## Appendix A. Response of the total integrated scatter of a metal film

A sputtered aluminium film with rms roughness $s$ = 3 nm reflects light of wavelength $\lambda$ = 633 nm at normal incidence. In which direction, and by how much, does the diffuse fraction of the reflected power change when the roughness, wavelength, angle of incidence, reflectance or lateral scale is changed alone?

### A.1 Model and result

The film is modelled as an opaque surface $z=h(\boldsymbol\rho)$, lit from above at an angle $\theta_i$ to the mean normal, with $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. The height is a stationary Gaussian random field with zero mean and covariance $s^2c(\rho)$, where $c(\rho)=e^{-\rho^2/\ell^2}$. This form and the length $\ell$ = 10 µm are assumed, so the numbers below are those of the model. The premises are:

1. The lateral scale is long, $k\ell\cos^2\theta_i\gg1$, and the rms slope along one axis is small, $\sqrt2\,s/\ell\ll\cos\theta_i$.
2. Each surface element reflects as a horizontal plane at its own height, with a common amplitude coefficient $r$ and without shadowing or multiple reflection.
3. The reflected light fills a narrow cone, in which all plane waves are given the same obliquity factor $\cos\theta_i$.
4. The illuminated area is wide compared with $\ell$, so area averages are replaced by ensemble averages.

Raising a plane by $h$ shortens the optical path by $2h\cos\theta_i$. The reflected field is therefore that of the flat surface multiplied by

$$u=e^{-iqh},\qquad q=2k\cos\theta_i .$$

Since $|u|=1$, Parseval's theorem gives the total reflected power as $|r|^2P_i$, where $P_i$ is the incident power. The specular wave is the mean field, with relative amplitude

$$\langle u\rangle=\int_{-\infty}^{\infty}\frac{e^{-h^2/2s^2}}{\sqrt{2\pi}\,s}\,e^{-iqh}\,dh=e^{-g/2},\qquad g=\left(\frac{4\pi s\cos\theta_i}{\lambda}\right)^2. \tag{A1}$$

It carries the fraction $|\langle u\rangle|^2$ of the reflected power. The remainder is the total integrated scatter,

$$D=1-e^{-g}. \tag{A2}$$

Taylor's theorem gives $g-g^2/2<D<g$, so $D\to g$ for small roughness. The starting values are $g_0$ = 0.00355 and $D_0$ = 0.354 %.

### A.2 Prediction by reasoning

Let a change multiply $g$ by $m$. Because $D$ increases with $g$, it rises for $m>1$ and falls for $m<1$. Because $D$ is concave and vanishes at $g=0$, the ratio $D/D_0$ lies between 1 and $m$. Expansion of (A2) at fixed $m$ gives

$$\frac{D}{D_0}=m\left[1-\frac{(m-1)g_0}{2}+O(g_0^2)\right]. \tag{A3}$$

- **Roughness.** The phase excursion is proportional to $s$. Doubling $s$ gives $m=4$, and a tenfold increase gives $m=10^2$.
- **Added roughness.** An independent Gaussian relief with the same $c(\rho)$ and rms height $s_a$ adds its variance, so $m=1+s_a^2/s^2$.
- **Wavelength.** A shorter wavelength $\lambda'$ turns the same height into a larger phase, and $m=(\lambda/\lambda')^2$.
- **Angle.** Tilting the beam reduces the path difference, so $m=\cos^2\theta_i$, which is $1/4$ at $\theta_i=\pi/3$.
- **Reflectance.** Halving $|r|^2$ halves the diffuse and specular powers alike, leaving $D$ unchanged. Any dependence of $r$ on wavelength or angle cancels in the same way.
- **Lateral scale.** The length $\ell$ is absent from (A1), so doubling it leaves $D$ unchanged.

### A.3 Calculation

| Change | Predicted $m$ | $D/D_0$ from (A3) | $D/D_0$ from (A2) | $D$ (%) |
|---|---|---|---|---|
| $s\to2s$ | 4.000 | 3.979 | 3.979 | 1.41 |
| $s\to10s$ | 100.0 | 82.44 | 84.34 | 29.9 |
| $s_a$ = 2 nm added | 1.444 | 1.443 | 1.443 | 0.511 |
| $\lambda'$ = 405 nm | 2.443 | 2.437 | 2.437 | 0.863 |
| $\theta_i=\pi/3$ | 0.2500 | 0.2503 | 0.2503 | 0.0886 |

Every ratio lies between 1 and $m$. Apart from the tenfold roughness, $m$ predicts the ratio to within one percent. In that case $g$ reaches 0.355, and depletion of the specular wave holds the ratio 15.7 % below $m$.

### A.4 Response with a specular aperture

At normal incidence, let a collector receive the reflected light outside a cone of half-angle $\theta_0$, with an assumed $\sin\theta_0$ = 0.02. The height difference of two points a distance $\rho$ apart is Gaussian with variance $2s^2(1-c)$. The average used in (A1) then gives

$$\langle u(\boldsymbol\rho)\,u^*(0)\rangle=e^{-g(1-c)}=e^{-g}\sum_{n=0}^{\infty}\frac{g^n}{n!}\,e^{-n\rho^2/\ell^2}.$$

By the Wiener–Khinchin theorem, the Fourier transform of this correlation is the distribution of power over the transverse wavevector $\mathbf K$. The term $n=0$ is the specular wave. Each further Gaussian transforms into the normalised density $(\ell^2/4\pi n)\,e^{-K^2\ell^2/4n}$. Integrating from $K=k\sin\theta_0$ outward, with the upper limit taken to infinity under premise 3, gives the collected fraction

$$D_c=e^{-g}\sum_{n=1}^{\infty}\frac{g^n}{n!}\,e^{-b/n},\qquad b=\left(\frac{k\ell\sin\theta_0}{2}\right)^2. \tag{A4}$$

Initially $b$ = 0.985 and $D_c$ = 0.132 %. To first order in $g$, $D_c=g\,e^{-b}$.

Doubling $\ell$ narrows the diffuse cone and quadruples $b$. The predicted factor in $D_c$ is $e^{-3b}$ = 0.0520, and (A4) gives 0.0525, although $D$ is unchanged.

Shortening the wavelength multiplies both $g$ and $b$ by $m$. To first order in $g$, $\partial\ln D_c/\partial\ln\lambda=-2(1-b)$, which changes sign at $b=1$. For $\lambda'$ = 405 nm the predicted factor is $m\,e^{-(m-1)b}$ = 0.590, and (A4) gives 0.593. The collected fraction thus falls while the total integrated scatter rises by a factor of 2.44, because a larger share of the diffuse light leaves through the aperture.

The total integrated scatter $D$ falls steadily with increasing wavelength, whereas the collected fraction $D_c$ passes through a maximum near $b=1$, which for $\ell$ = 10 µm lies at $\lambda=\pi\ell\sin\theta_0$ = 628 nm. The curves show (A2) and (A4) at normal incidence, with $s$ = 3 nm and $\sin\theta_0$ = 0.02 held fixed. Doubling $\ell$ to 20 µm leaves $D$ unchanged, but lowers $D_c$ and moves its maximum to about twice the wavelength.

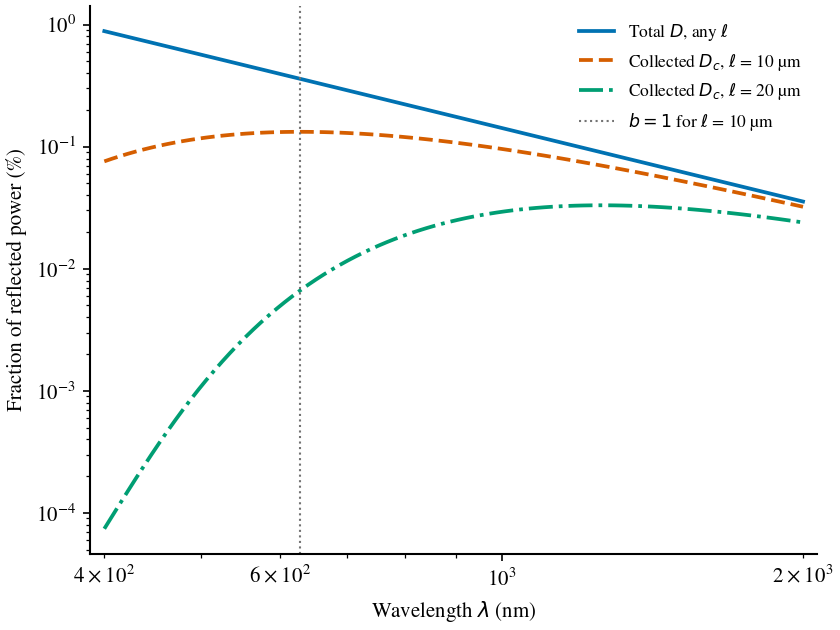

